# Residual word error rate after $t$-error correction

## Model and result

A memory word has $n$ stored bits, data bits and check bits together. A bit is *wrong* when the value delivered to the decoder differs from the value sent to be written, whether the write, the hold or the read caused the difference. All word probabilities refer to one read of one word. Three premises define the problem.

1. **Code and decoder.** The written word belongs to a binary code of minimum Hamming distance at least $2t+1$, with $0\le t<n$. The Hamming distance is the number of positions in which two words differ. The decoder returns the codeword within distance $t$ of the word read if there is one, and flags a failure otherwise.
2. **Equal bits.** Each bit is wrong with the same probability $p$, where $0<p<1$.
3. **Independence.** The errors of the $n$ bits are mutually independent.

Let $K$ be the number of wrong bits. If $K\le t$, the written codeword lies within distance $t$ of the word read. A second codeword within that distance would, by the triangle inequality, lie within $2t$ of the first, which premise 1 excludes. The decoder therefore returns the written word. If $K>t$, the written codeword is out of the decoder's reach, and the decoder either flags a failure or returns a different codeword. The *residual word error rate*, or uncorrectable probability, counts both outcomes:

$$P_u=\Pr(K\ge m),\qquad m=t+1 .$$

Thus $m$ is the smallest number of errors that defeats the code. We use the convention $\binom{a}{b}=0$ for integers $b>a\ge0$.

The result has two parts. The first is that $P_u$ is the binomial tail above $t$:

$$P_u=\sum_{k=t+1}^{n}\binom{n}{k}p^k(1-p)^{n-k}. \tag{1}$$

The second is a pair of bounds:

$$B\,(1-\delta)\le P_u\le B,\qquad B=\binom{n}{t+1}p^{t+1},\qquad \delta=\frac{m\,(n-m)}{m+1}\,p . \tag{2}$$

Since $m/(m+1)<1$ and $n-m<n$, we have $\delta<np$, and (2) gives

$$0\le 1-\frac{P_u}{B}<np . \tag{3}$$

So $P_u$ approaches the bound $B$ when $np\ll1$, and the shortfall as a fraction of $B$ is smaller than $np$.

## Route A: counting error patterns

This route holds $p$ fixed and works with finite sums over sets of bit positions.

### A1. The tail

Let $X_i=1$ if bit $i$ is wrong and $X_i=0$ if it is right, so that $K=\sum_i X_i$. An error pattern is a list of values of all the $X_i$. By premises 2 and 3, a given pattern with $k$ wrong bits has probability $p^k(1-p)^{n-k}$: one factor $p$ for each wrong bit and one factor $1-p$ for each right bit. There are $\binom nk$ such patterns, one for each choice of the wrong positions. Different patterns exclude each other, so their probabilities add:

$$\Pr(K=k)=\binom nk p^k(1-p)^{n-k}.$$

Summing over $k=m,\dots,n$ gives (1).

### A2. Counting sets of wrong bits

Let $Z_j$ be the number of sets of $j$ positions in which every bit is wrong. It can be written in two ways. Such a set is a choice of $j$ of the $K$ wrong bits. It is also a set $A$ of $j$ positions on which the product of the $X_i$ equals 1. Hence

$$Z_j=\binom Kj=\sum_{|A|=j}\ \prod_{i\in A}X_i .$$

The expectation of a sum is the sum of the expectations, even though the sets overlap. The mean of $Z_j$ is therefore

$$S_j=\mathrm E[Z_j]=\sum_{|A|=j}\Pr(\text{all bits in }A\text{ are wrong}). \tag{4}$$

By premises 2 and 3 each term equals $p^j$. No factor $1-p$ appears, because the bits outside $A$ are left free. There are $\binom nj$ terms, so

$$S_j=\binom nj p^j,\qquad S_m=B . \tag{5}$$

The bound $B$ is thus the mean number of sets of $m$ wrong bits in a word.

### A3. An inequality for each pattern

Let $J=1$ if $K\ge m$ and $J=0$ otherwise, so that $\mathrm E[J]=P_u$. A word with $m+1$ wrong bits contains $m+1$ sets of $m$ wrong bits, so $Z_m$ counts it $m$ times too often. Subtracting $mZ_{m+1}$ removes this excess. We claim that for every pattern

$$Z_m-mZ_{m+1}\le J\le Z_m . \tag{6}$$

Four cases cover all values of $K$.

- If $K<m$, all three members are 0.
- If $K=m$, then $Z_m=1$ and $Z_{m+1}=0$, and all three members are 1.
- If $K=m+1$, then $Z_m=m+1$ and $Z_{m+1}=1$. The left member is 1, $J$ is 1, and the right member is $m+1$.
- If $K\ge m+2$, then $Z_m\ge1=J$, which is the right inequality. The identity $\binom K{m+1}=\binom Km\frac{K-m}{m+1}$ turns the left member into $\binom Km\left[1-\frac{m(K-m)}{m+1}\right]$. Here $m(K-m)\ge2m\ge m+1$, so the bracket is zero or negative and the left inequality holds.

### A4. Averaging

An inequality that holds for every pattern holds for the means. Taking the expectation of (6) gives

$$S_m-mS_{m+1}\le P_u\le S_m . \tag{7}$$

From (5),

$$\frac{mS_{m+1}}{S_m}=m\,p\,\frac{\binom n{m+1}}{\binom nm}=\frac{m\,(n-m)}{m+1}\,p=\delta .$$

Inserting this and $S_m=B$ in (7) gives (2), and (3) follows. This completes the first derivation.

## Route B: the threshold at which the word fails

This route treats $p$ as a continuous variable and finds the value at which a word first becomes uncorrectable. It uses no formula from Route A.

### B1. Thresholds

Give each bit a threshold $U_i$, drawn independently and uniformly from the interval $[0,1]$, and declare bit $i$ wrong when $U_i<p$. Each bit is then wrong with probability $p$, independently of the others. The construction therefore reproduces premises 2 and 3 at every $p$.

Equal thresholds have probability zero, so the thresholds can be sorted as $u_1<u_2<\dots<u_n$. As $p$ rises from 0, the bits go wrong one at a time in this order. The code corrects the first $t$ of them, and the word fails when $p$ passes the next threshold, $u_m$. Hence

$$P_u=\Pr(u_m<p).$$

The task is now to find the probability density of $u_m$.

### B2. The density of the failing threshold

The unsorted thresholds have density 1 on the $n$-dimensional unit cube. The cube splits into $n!$ regions, one for each ordering. Sorting maps each region onto the ordered region $0<u_1<\dots<u_n<1$ by a permutation of coordinates, which preserves volume. The sorted thresholds thus have the constant density $n!$ on the ordered region.

Let $v_j(a)$ be the volume available to $j$ ordered variables in an interval of length $a$, with $v_0=1$. Placing the largest variable at a distance $b$ from the lower end confines the others to a length $b$, so

$$v_j(a)=\int_0^a v_{j-1}(b)\,db,\qquad\text{and by induction}\qquad v_j(a)=\frac{a^j}{j!}.$$

Now fix $u_m=x$. The $m-1$ lower thresholds are ordered in an interval of length $x$, and the $n-m$ higher ones in an interval of length $1-x$. The two groups place no further condition on each other, so their volumes multiply. The density of $u_m$ is

$$f(x)=n!\,\frac{x^{m-1}}{(m-1)!}\,\frac{(1-x)^{n-m}}{(n-m)!}=m\binom nm x^{m-1}(1-x)^{n-m}.$$

Integrating up to $p$ gives

$$P_u=m\binom nm\int_0^p x^{m-1}(1-x)^{n-m}\,dx . \tag{8}$$

### B3. The bounds

Substitute $x=ps$ in (8). The factor $p^m$ comes out of the integral and combines with $\binom nm$ to give $B$:

$$\frac{P_u}{B}=\int_0^1 m\,s^{m-1}\,(1-ps)^{\ell}\,ds,\qquad \ell=n-m . \tag{9}$$

The weight $m s^{m-1}$ is non-negative and integrates to 1, so $P_u/B$ is a weighted mean of $(1-ps)^\ell$. That factor is at most 1, which proves $P_u\le B$. For $\ell\ge1$ it decreases with $p$ at every $s>0$, so the ratio $P_u/B$ falls steadily as $p$ rises.

For the lower bound, apply Taylor's theorem with the Lagrange remainder to $(1-y)^\ell$ on $0\le y\le1$. For $\ell\ge2$ the second derivative is $\ell(\ell-1)(1-y)^{\ell-2}$, which lies between 0 and $\ell(\ell-1)$. Therefore

$$1-\ell y\le(1-y)^\ell\le1-\ell y+\binom{\ell}{2}y^2 .$$

For $\ell=0$ and $\ell=1$ the three members are equal. Put $y=ps$ and insert these inequalities in (9). The weighted means of $s$ and $s^2$ are $m/(m+1)$ and $m/(m+2)$, so

$$1-\delta\le\frac{P_u}{B}\le1-\delta+\varepsilon,\qquad \varepsilon=\frac{m}{m+2}\binom{n-m}{2}p^2 . \tag{10}$$

The left inequality completes (2), and (3) follows. The right inequality adds that the relative shortfall $1-P_u/B$ differs from $\delta$ by at most $\varepsilon$, which is of second order in $p$.

### B4. Recovering the tail

For $j=1,\dots,n$ define

$$I_j=j\binom nj\int_0^p x^{j-1}(1-x)^{n-j}\,dx ,$$

so that $P_u=I_m$ by (8). For $j<n$ integrate by parts, using $j\,x^{j-1}dx=d(x^j)$:

$$I_j=\binom nj p^j(1-p)^{n-j}+(n-j)\binom nj\int_0^p x^{j}(1-x)^{n-j-1}\,dx .$$

Because $(n-j)\binom nj=(j+1)\binom n{j+1}$, the last term is $I_{j+1}$. Each integration by parts thus splits off one term of (1) and raises the index by one. The chain ends at $I_n=p^n$, which is the last term of (1). Adding the terms from $j=m$ to $j=n$ gives (1) and completes the second derivation.

### B5. The small parameter is $np$

A small $p$ does not by itself bring $P_u$ close to $B$. Let $n\to\infty$ with $t$ and $\lambda=np$ fixed, so that $p\to0$. Then $(1-ps)^\ell\to e^{-\lambda s}$. The factor stays between 0 and 1, so dominated convergence applied to (9) gives

$$\frac{P_u}{B}\to\int_0^1 m\,s^{m-1}e^{-\lambda s}\,ds .$$

This limit is below 1 for every $\lambda>0$. For $t=2$ and $\lambda=1$ it equals $6-15/e$, or 0.482.

## Example: a low-voltage SRAM with a DEC code

### One word

Take a model SRAM with a double-error-correcting (DEC) code, so that $t=2$ and $m=3$. It runs at a supply voltage where the bit error probability is $p$ = 10⁻⁴. We assume 64 data bits per word and a shortened binary BCH code with assumed field degree $r$ = 7.

By the BCH bound, a code of length $2^r-1$ and distance at least $2t+1$ exists with at most $rt$ check bits. Shortening, which fixes some data bits at zero and omits them, does not reduce the distance. We allot 14 check bits, so $n$ = 78, within the parent length of 127. The check bits are stored in cells with the same $p$.

There are 76076 sets of three positions, and $np$ = 0.0078. The bound is $B$ = 7.608 × 10⁻⁸. The sum (1) and the integral (8) both give $P_u$ = 7.565 × 10⁻⁸, which is 0.561 % below the bound. Equation (10) confines $P_u/B$ between 0.99437500 and 0.99439165, and the computed ratio is 0.99439162.

Without a code, the same data bits form a word with $t=0$, for which (1) gives 0.00638. The DEC code divides the word error rate by 8.43 × 10⁴, with the errors in its own check bits included.

The table follows the same DEC word to higher $p$.

| $p$ | $np$ | $P_u$ | $B$ | $P_u/B$ | $1-\delta$ |
|---|---|---|---|---|---|
| 10⁻⁴ | 0.00780 | 7.56 × 10⁻⁸ | 7.61 × 10⁻⁸ | 0.9944 | 0.9944 |
| 10⁻³ | 0.0780 | 7.19 × 10⁻⁵ | 7.61 × 10⁻⁵ | 0.9454 | 0.9437 |
| 10⁻² | 0.780 | 0.0437 | 0.0761 | 0.5749 | 0.4375 |
| 3 × 10⁻² | 2.34 | 0.416 | 2.05 | 0.2025 | -0.6875 |

In the last row $B$ exceeds 1 and $1-\delta$ is negative. The inequalities (2) remain true there but no longer restrict the probability, which has to be taken from (1) or (8).

The exact ratio $P_u/B$ is compared with the two bounds of (10) as $p$ rises, for the same DEC word with $n$ = 78 and $t=2$. While $np\ll1$ the three curves run together just below 1, so $B$ is a good estimate of $P_u$, and they separate as $np$ approaches 1. The exact ratio falls steadily and stays positive, whereas $1-\delta$ crosses zero at $p$ = 0.0178 and $1-\delta+\varepsilon$ turns upward.

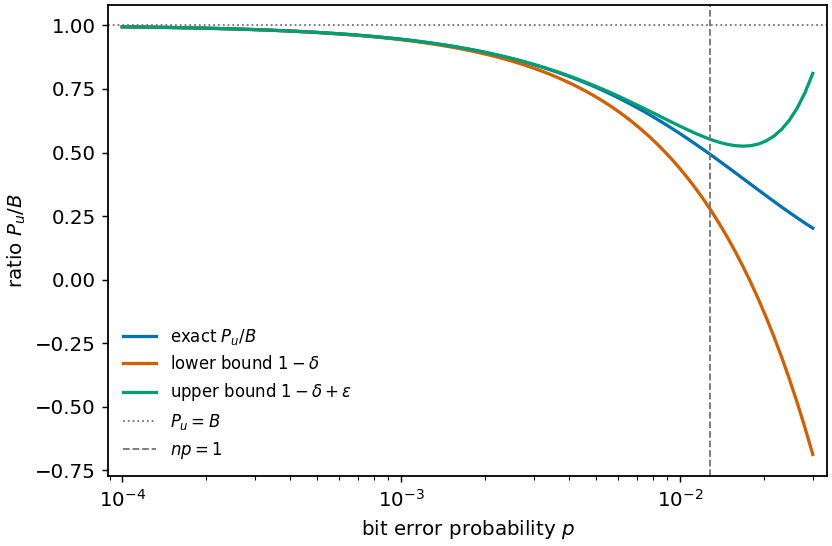

### An array and its supply voltage

Assume an array of $W$ = 131072 words, each read once. The mean number of uncorrectable words is $WP_u$, which is 0.00992 at the given $p$. By the union bound, the probability that at least one word fails is at most $WP_u\le WB$, whatever the dependence between different words. To keep this probability at or below a target $L$, it is enough that $WB\le L$, that is,

$$p\le p_*=\left[\frac{L}{W\binom{n}{t+1}}\right]^{1/(t+1)} . \tag{11}$$

For $L$ = 10⁻³, the DEC array has $p_*$ = 4.65 × 10⁻⁵. The uncoded array with the same data has $p_*$ = 1.19 × 10⁻¹⁰.

To convert these values to voltages, assume that cell $i$ is wrong when the supply $V$ lies below its own minimum voltage $V_i$, and right otherwise. Take the $V_i$ to be independent and Gaussian, with an assumed mean $\mu$ = 0.45 V and an assumed standard deviation $\sigma$ = 40 mV. Then

$$p=G(V)=\Pr(V_i>V)=\tfrac12\,\mathrm{erfc}\!\left(\frac{V-\mu}{\sigma\sqrt2}\right).$$

In this model the given $p$ corresponds to a supply of 0.599 V. Condition (11) is met from 0.606 V upward with the DEC code, and from 0.703 V upward without a code.

## What each route assumes

### Common to both

Both routes use premise 1 to identify a residual word error with the event $K\ge m$. Neither uses any further property of the code. They therefore give the sum of the flagged and the miscorrected words, and do not split it between the two. Neither route assumes a small $p$: equations (1) to (3) hold for all $0<p<1$. The condition $np\ll1$ enters when $P_u$ is replaced by $B$.

### Route A

Step A1 uses premises 2 and 3 in full, since it assigns a probability to a pattern of all $n$ bits. The bounds need less. Inequality (6) is a statement about integers, so (7), with $S_j$ defined by (4), holds for every joint distribution of the errors. This has three consequences.

**Limited independence suffices for the bounds.** The upper bound $P_u\le B$ follows if every set of $m$ bits is wrong together with probability at most $p^m$. Both bounds in (2) follow if the sets of $m$ and of $m+1$ bits have the probabilities $p^m$ and $p^{m+1}$. For a DEC code these are conditions on triples and quadruples of cells.

**Unequal bits keep the upper bound.** Let the bits be independent with probabilities $p_i$ whose mean is $\bar p$. Then $S_m$ is the sum of all products of $m$ of the $p_i$ with distinct indices. Maclaurin's inequality for non-negative numbers gives

$$P_u\le S_m\le\binom nm\bar p^{\,m}.$$

For $t\ge1$ the lower bound in (2) does not carry over with $\bar p$ in place of $p$. If $t$ of the $p_i$ are positive and the rest vanish, then $P_u=0$, whereas $B(1-\delta)$ evaluated at $\bar p$ is positive for $0<n\bar p<1$.

**Correlated errors can exceed $B$.** Suppose that the bits of the DEC word form $n/2$ independent pairs, each pair being wholly wrong with probability $p$ and wholly right otherwise. Premise 2 still holds, but two wrong pairs now defeat the code. Equation (1), applied to $n/2$ units of which one may fail, gives 7.39 × 10⁻⁶ at the $p$ of the example. This is 97.2 times $B$.

Inequality (7) survives in this case. There are $(n/2)(n-2)$ triples that contain a whole pair, and $8\binom{n/2}{3}$ triples that draw on three different pairs. Equation (4) then gives

$$S_3=\frac n2\,(n-2)\,p^2+8\binom{n/2}{3}p^3 ,$$

which is 2.97 × 10⁻⁵ and lies above the word error rate of the paired model.

### Route B

Step B2 rests on a constant density over the whole unit cube. It thus uses premises 2 and 3 together, for all $n$ bits, before any bound is obtained. In return, the route gives the ratio $P_u/B$ as the single integral (9), from which follow its steady fall with $p$, the second-order bracket (10) and the limit at fixed $np$.

At one value of $p$ the thresholds are a mathematical construction and add no physical premise. Reading them as properties of cells does add one: each cell must have a fixed minimum voltage $V_i$, and the $V_i$ must be independent with a common, continuous, strictly decreasing function $G(V)=\Pr(V_i>V)$. Then $U_i=G(V_i)$ is uniform on $[0,1]$, and $V_i>V$ is equivalent to $U_i<G(V)$.

Under this added premise the minimum supply of a word is the $(t+1)$-th largest of its $V_i$, so the third weakest cell sets it for a DEC word. Equation (8), evaluated at $p=G(V)$, is then the probability that the minimum supply of the word exceeds $V$.